# Appendix: Domain radius from the differential overlap

Atomic units are used. The model has one doubly occupied orbital $\phi_a$ at the origin and a basis function $\phi_b$ at distance $R$, with $a\neq b$:

$$\phi_a=(2a/\pi)^{3/4}e^{-ar^2},\qquad \phi_b=(2b/\pi)^{3/4}e^{-b|\mathbf r-\mathbf R|^2}.$$

With $\mu=ab/(a+b)$, their overlap $S$ and the normalised projected atomic orbital (PAO) $\chi$ are

$$S=\left(\frac{4\mu}{a+b}\right)^{3/4}e^{-\mu R^2},\qquad \chi=\frac{\phi_b-S\phi_a}{\sqrt{1-S^2}}.$$

The domain of $\phi_a$ is the set of PAOs into which its electron pair may be excited.

## A wrong attempt

**This attempt is wrong.** To select the PAOs that share space with $\phi_a$, choose a threshold $T>0$ and keep those with

$$|\langle\phi_a|\chi\rangle|>T.\tag{1}$$

Inserting $\chi$ gives

$$\langle\phi_a|\chi\rangle=\frac{S-S}{\sqrt{1-S^2}}=0.$$

**Wrong answer:** the domain is empty, its radius is zero, and the pair has no correlation energy.

## The symptom

The answer is independent of distance, exponents and threshold. Even the PAO at $R=0$ is rejected, and lowering $T$ recovers nothing.

Yet take $\chi$ as the sole virtual orbital, with its Fock expectation value $\Delta>0$ above the occupied level. The second-order Møller–Plesset energy is

$$E^{(2)}=-\frac{K^2}{2\Delta},\qquad K=\iint\frac{\rho(\mathbf r_1)\rho(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2,\qquad\rho=\phi_a\chi.$$

The Coulomb kernel is positive definite and $\rho$ is not identically zero, so $K>0$ and $E^{(2)}<0$.

## The faulty line

The fault is criterion (1). It measures the net charge $\int\rho\,d^3r$, which the projection sets to zero by construction: positive and negative regions of $\rho$ cancel, however large they are.

## The mended derivation

Squaring before integrating prevents the cancellation. Define the differential overlap integral

$$\mathrm{DOI}(f,g)=\left(\int f^2g^2\,d^3r\right)^{1/2}$$

and keep functions with $\mathrm{DOI}>T$, where $T$ now has dimension length$^{-3/2}$.

For the unprojected pair, write $D(R)=\mathrm{DOI}(\phi_a,\phi_b)$. The Gaussian product theorem with exponents $2a$ and $2b$ gives

$$D^2=\left(\frac{4ab}{\pi^2}\right)^{3/2}\left(\frac{\pi}{2(a+b)}\right)^{3/2}e^{-2\mu R^2},$$

so that

$$D(R)=\left(\frac{2ab}{\pi(a+b)}\right)^{3/4}e^{-\mu R^2}.\tag{2}$$

For $T<D(0)$, solving $D=T$ yields the domain radius

$$R_c=\sqrt{\frac{a+b}{ab}\ln\frac{D(0)}{T}},\tag{3}$$

which grows as $\sqrt{\ln(1/T)}$ for $T\to0$.

For the PAO, write $\tilde D=\mathrm{DOI}(\phi_a,\chi)$. Expanding $\chi^2$ brings in $S^2\int\phi_a^4\,d^3r=\kappa D^2$ and $S\int\phi_a^3\phi_b\,d^3r=\lambda e^{-\nu R^2}D^2$, where

$$\kappa=\left(\frac{2a}{a+b}\right)^{3/2},\qquad\lambda=\left(\frac{4a}{3a+b}\right)^{3/2},\qquad\nu=\frac{2b\mu}{3a+b}.$$

Hence

$$\tilde D^2=D^2\,\frac{1+\kappa-2\lambda e^{-\nu R^2}}{1-S^2}.\tag{4}$$

At large $R$, $\tilde D/D\to\sqrt{1+\kappa}$. The radius $\tilde R_c$ at which $\tilde D=T$ therefore satisfies $\tilde R_c^2-R_c^2\to\ln(1+\kappa)/(2\mu)$ as $T\to0$, and projection preserves the growth law.

## Size of the error in an MgO model

Place the Mg and O sites on a simple cubic grid of spacing 2.1 Å. Represent one O 2s-like orbital by $\phi_a$, with an assumed exponent of 0.5 $a_0^{-2}$, where $a_0$ is the bohr. Each site carries one $\phi_b$, with an assumed exponent of 0.15 $a_0^{-2}$, projected against this single occupied orbital. Then $D(0)$ is 0.141 $a_0^{-3/2}$, and (3) and (4) give:

| $T$ ($a_0^{-3/2}$) | $R_c$ (Å) | $\tilde R_c$ (Å) | Sites with $\tilde D>T$ | Sites kept by (1) |
|---|---|---|---|---|
| 0.01 | 2.53 | 2.60 | 7 | 0 |
| 0.001 | 3.47 | 3.57 | 19 | 0 |
| 0.0001 | 4.20 | 4.31 | 33 | 0 |

Each of the six nearest Mg sites has $\tilde D$ equal to 0.0230 $a_0^{-3/2}$, above all three thresholds, although its plain overlap is zero. At the middle threshold the slip replaces the model's radius of 3.57 Å by zero, discards all 19 sites and loses the whole pair correlation energy.

The plot below shows $D$ from (2) and $\tilde D$ from (4) against $R$ for $a=0.5$ $a_0^{-2}$ and $b=0.15$ $a_0^{-2}$, with points at the shells of sites and horizontal lines at the three thresholds. Projection, which makes the plain overlap zero at every distance, only lowers the differential overlap somewhat near the origin and raises it in the tail, so $\tilde D$ crosses each threshold slightly farther out than $D$. The three points above the middle threshold, inside $\tilde R_c=3.57$ Å, are the central site and its first two shells, 19 sites in all.

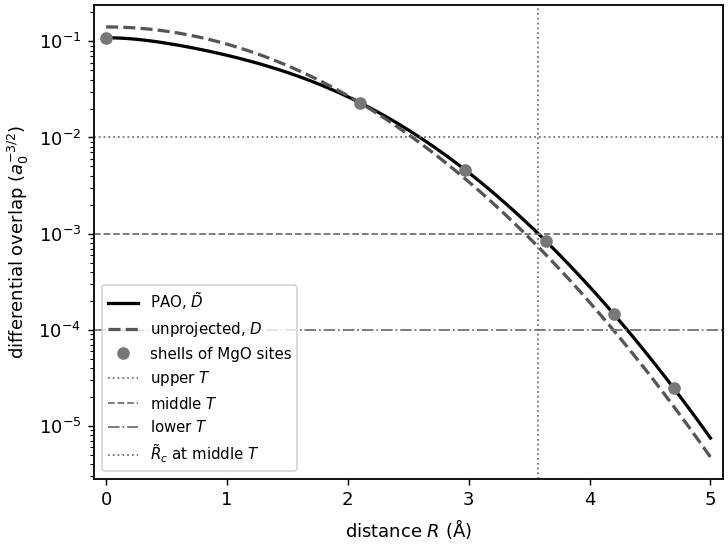

